# Frost in the sealed laser diode housing: reading the water content backwards

Dear colleague,

Your housing is cooled to 233.15 K (-40 °C) in service. Four frost readings are enough to infer how much water was sealed in, how much each storage cycle adds, and after how many cycles frost first appears at the service temperature.

## The data and the question

The readings below were made up for this exercise and rounded to a tenth of a kelvin. After $n_i$ identical storage cycles the whole housing is cooled slowly, and $T_i$ is the temperature at which frost first forms inside.

| Cycles $n_i$ | Frost onset $T_i$ (K) |
|---:|---:|
| 0 | 224.3 |
| 100 | 226.5 |
| 200 | 228.5 |
| 400 | 231.7 |

Each $T_i$ has an independent error of standard deviation $u_T=$ 0.2 K, rounding included. At sealing, the total pressure was $P_0=$ 100000 Pa, with standard uncertainty $u_P=$ 1000 Pa, at $T_0=$ 298.15 K. I take $T_0$ and the service temperature $T_s$ as exact.

**Find** the initial water mole fraction $x_0$, the water released per cycle, and the cycle count $n_*$ at which the frost threshold reaches $T_s$, each with its standard uncertainty.

## From a frost temperature to an amount of water

The premises are a rigid, leak-tight cavity at uniform temperature, ideal gases, no adsorption on the walls, and condensation at equilibrium into the stable phase. Supersaturated vapour and supercooled liquid are thereby excluded.

Let $q$ be the partial pressure that all the water in the cavity would have as vapour at $T_0$. At sealing, $q=x_0P_0$. At fixed volume and amount, the vapour pressure at temperature $T$ is $qT/T_0$. Condensation therefore starts at the temperature $T_d$ that satisfies

$$p_{\rm sat}(T_d)=q\,\frac{T_d}{T_0}.$$

For the saturation curve over ice I use a model with an assumed triple point at $T_t=$ 273.16 K and $p_t=$ 611 Pa, and an assumed constant sublimation enthalpy $L=$ 51000 J/mol. With the volume of the ice neglected against that of the vapour, the Clausius–Clapeyron equation is $d\ln p_{\rm sat}/dT=L/(RT^2)$. Integrating from the triple point and solving the threshold condition for $q$ gives

$$q(T_d)=p_t\,\frac{T_0}{T_d}\exp\!\left[-\frac{L}{R}\left(\frac1{T_d}-\frac1{T_t}\right)\right].$$

Its logarithmic slope is

$$s(T_d)=\frac{d\ln q}{dT_d}=\frac1{T_d}\left(\frac{L}{RT_d}-1\right).$$

This is positive because $L>RT_d$. I assume that the latent heat of vaporisation likewise exceeds $RT$ between $T_t$ and $T_0$. Then $T_0p_{\rm sat}(T)/T$ rises throughout, and each $q$ has one threshold temperature. That temperature lies below $T_t$, so that condensation begins as frost, precisely when

$$q<p_t\frac{T_0}{T_t},\qquad\text{or at sealing}\qquad x_0<\frac{p_t}{P_0}\frac{T_0}{T_t}.$$

For your housing the bound on $x_0$ is 6670 parts per million by mole.

To first order, a reading error $\delta T_i$ becomes $\delta q_i=q_is_i\,\delta T_i$, so $\sigma_i=q_is_iu_T$. The converted data are:

| $n_i$ | $q_i$ (Pa) | $\sigma_i$ (Pa) |
|---:|---:|---:|
| 0 | 6.10 | 0.14 |
| 100 | 7.88 | 0.18 |
| 200 | 9.90 | 0.22 |
| 400 | 14.14 | 0.31 |

## The fit

As a further premise, every storage cycle releases the same amount of water into the cavity and the cooling scans release none. Frost from a scan evaporates fully on warming. Then

$$q(n)=a+gn.$$

I minimise $\chi^2=\sum_i\omega_i(q_i-a-gn_i)^2$ with $\omega_i=1/\sigma_i^2$, holding the weights at their tabulated values. Define

$$S_k=\sum_i\omega_in_i^k,\qquad Q_k=\sum_i\omega_in_i^kq_i,\qquad D=S_0S_2-S_1^2.$$

Setting the derivatives with respect to $a$ and $g$ to zero gives $S_0a+S_1g=Q_0$ and $S_1a+S_2g=Q_1$, hence

$$a=\frac{S_2Q_0-S_1Q_1}{D},\qquad g=\frac{S_0Q_1-S_1Q_0}{D}.$$

Both estimates are linear in the $q_i$:

$$\delta a=\sum_i\frac{\omega_i(S_2-S_1n_i)}{D}\,\delta q_i,\qquad
\delta g=\sum_i\frac{\omega_i(S_0n_i-S_1)}{D}\,\delta q_i.$$

Squaring, averaging and using $\langle\delta q_i\delta q_j\rangle=\delta_{ij}/\omega_i$ yields

$$\sigma_a^2=\frac{S_2}{D},\qquad \sigma_g^2=\frac{S_0}{D},\qquad \operatorname{cov}(a,g)=-\frac{S_1}{D}.$$

The results are

- $a=$ 6.02 ± 0.12 Pa;
- $g=$ 1.98 ± 0.08 Pa per 100 cycles.

The minimum is $\chi^2=$ 1.3. For a correct straight line with these error sizes its expectation is $4-2=2$, and the value found lies below that.

The initial mole fraction is $x_0=a/P_0$. The pressure error is independent of the frost readings, so

$$\left(\frac{\sigma_x}{x_0}\right)^2=\left(\frac{\sigma_a}{a}\right)^2+\left(\frac{u_P}{P_0}\right)^2.$$

This gives $x_0=$ 60.2 ± 1.4 parts per million by mole, below the bound for liquid.

## When frost reaches the service temperature

The largest $q$ that stays free of frost down to $T_s$ is $q_s=q(T_s)=$ 16.57 Pa. The fitted line meets it at

$$n_*=\frac{q_s-a}{g}.$$

Differentiation gives $\delta n_*=-(\delta a+n_*\delta g)/g$. With the variances and the covariance above,

$$\sigma_{n_*}^2=\frac{S_2-2n_*S_1+n_*^2S_0}{g^2D}.$$

The answer is $n_*=$ 532 ± 18 cycles. It lies beyond your last reading, so it rests on the release per cycle staying constant until then. Dropping the covariance would remove the negative term $-2n_*S_1$ and inflate the uncertainty to 22 cycles.

The plot below shows the converted readings $q_i$ and the fitted line against the cycle count, with the frost threshold $q_s$ for $T_s=$ 233.15 K and the assumed saturation parameters held fixed. The readings lie close to the line, which reaches the threshold at $n_*$ only after an extrapolation beyond the last reading at 400 cycles.

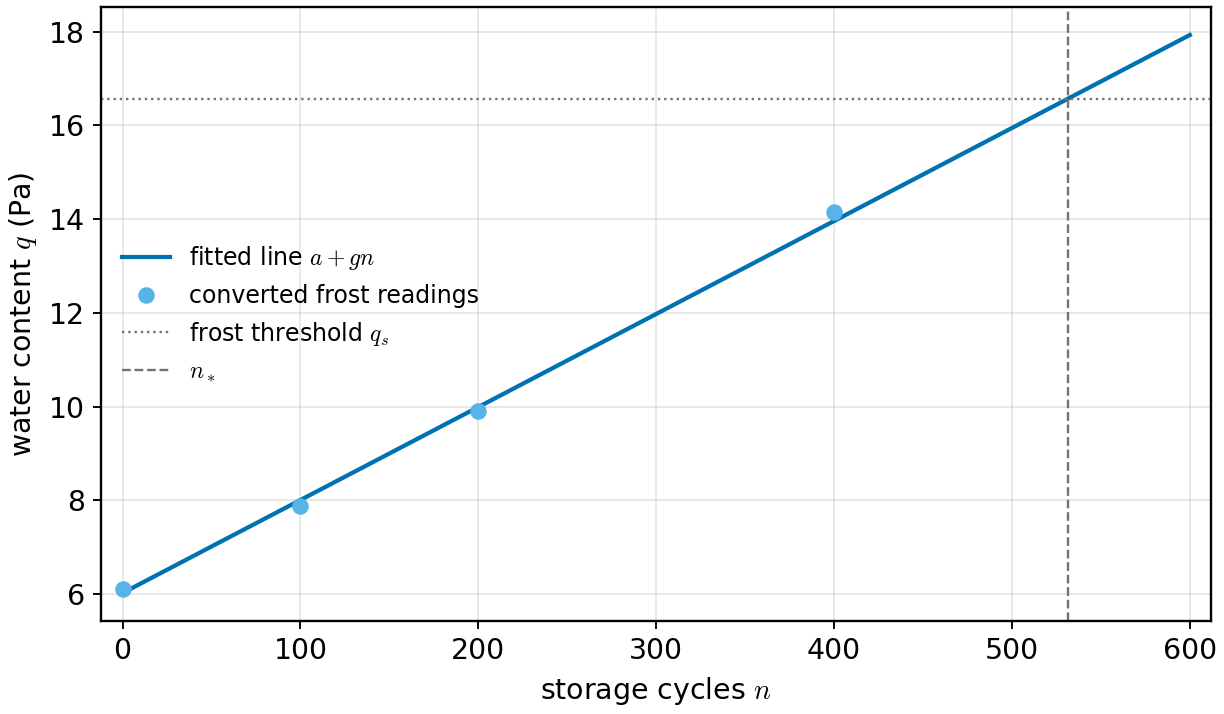

**A shared thermometer error** acts differently from independent scatter. Inserting $\delta q_i=q_is_i\delta T_i$ shows what each reading contributes:

$$\delta n_*=\sum_ic_i\,\delta T_i,\qquad
c_i=-\frac{\omega_iq_is_i}{gD}\Big[S_2-S_1n_i+n_*(S_0n_i-S_1)\Big].$$

If all four readings are too high by the same 0.2 K while $T_s$ is correct, the coefficients add with their signs, and the inferred $n_*$ is too low by 18 cycles. Repeating the scans with the same offset leaves this shift in place.

**The triple point drops out of $n_*$.** Dividing the data by $q_s$ gives

$$\frac{q_i}{q_s}=\frac{T_s}{T_i}\exp\!\left[-\frac LR\left(\frac1{T_i}-\frac1{T_s}\right)\right],$$

which contains neither $p_t$, $T_t$ nor $T_0$. The common factor $q_s$ rescales $a$, $g$ and every $\sigma_i$ alike, so it cancels in $n_*$ and in $\sigma_{n_*}$. Of the assumed saturation parameters, $L$ alone enters the predicted cycle count, whereas $x_0$ depends on $p_t$ and $T_t$ as well.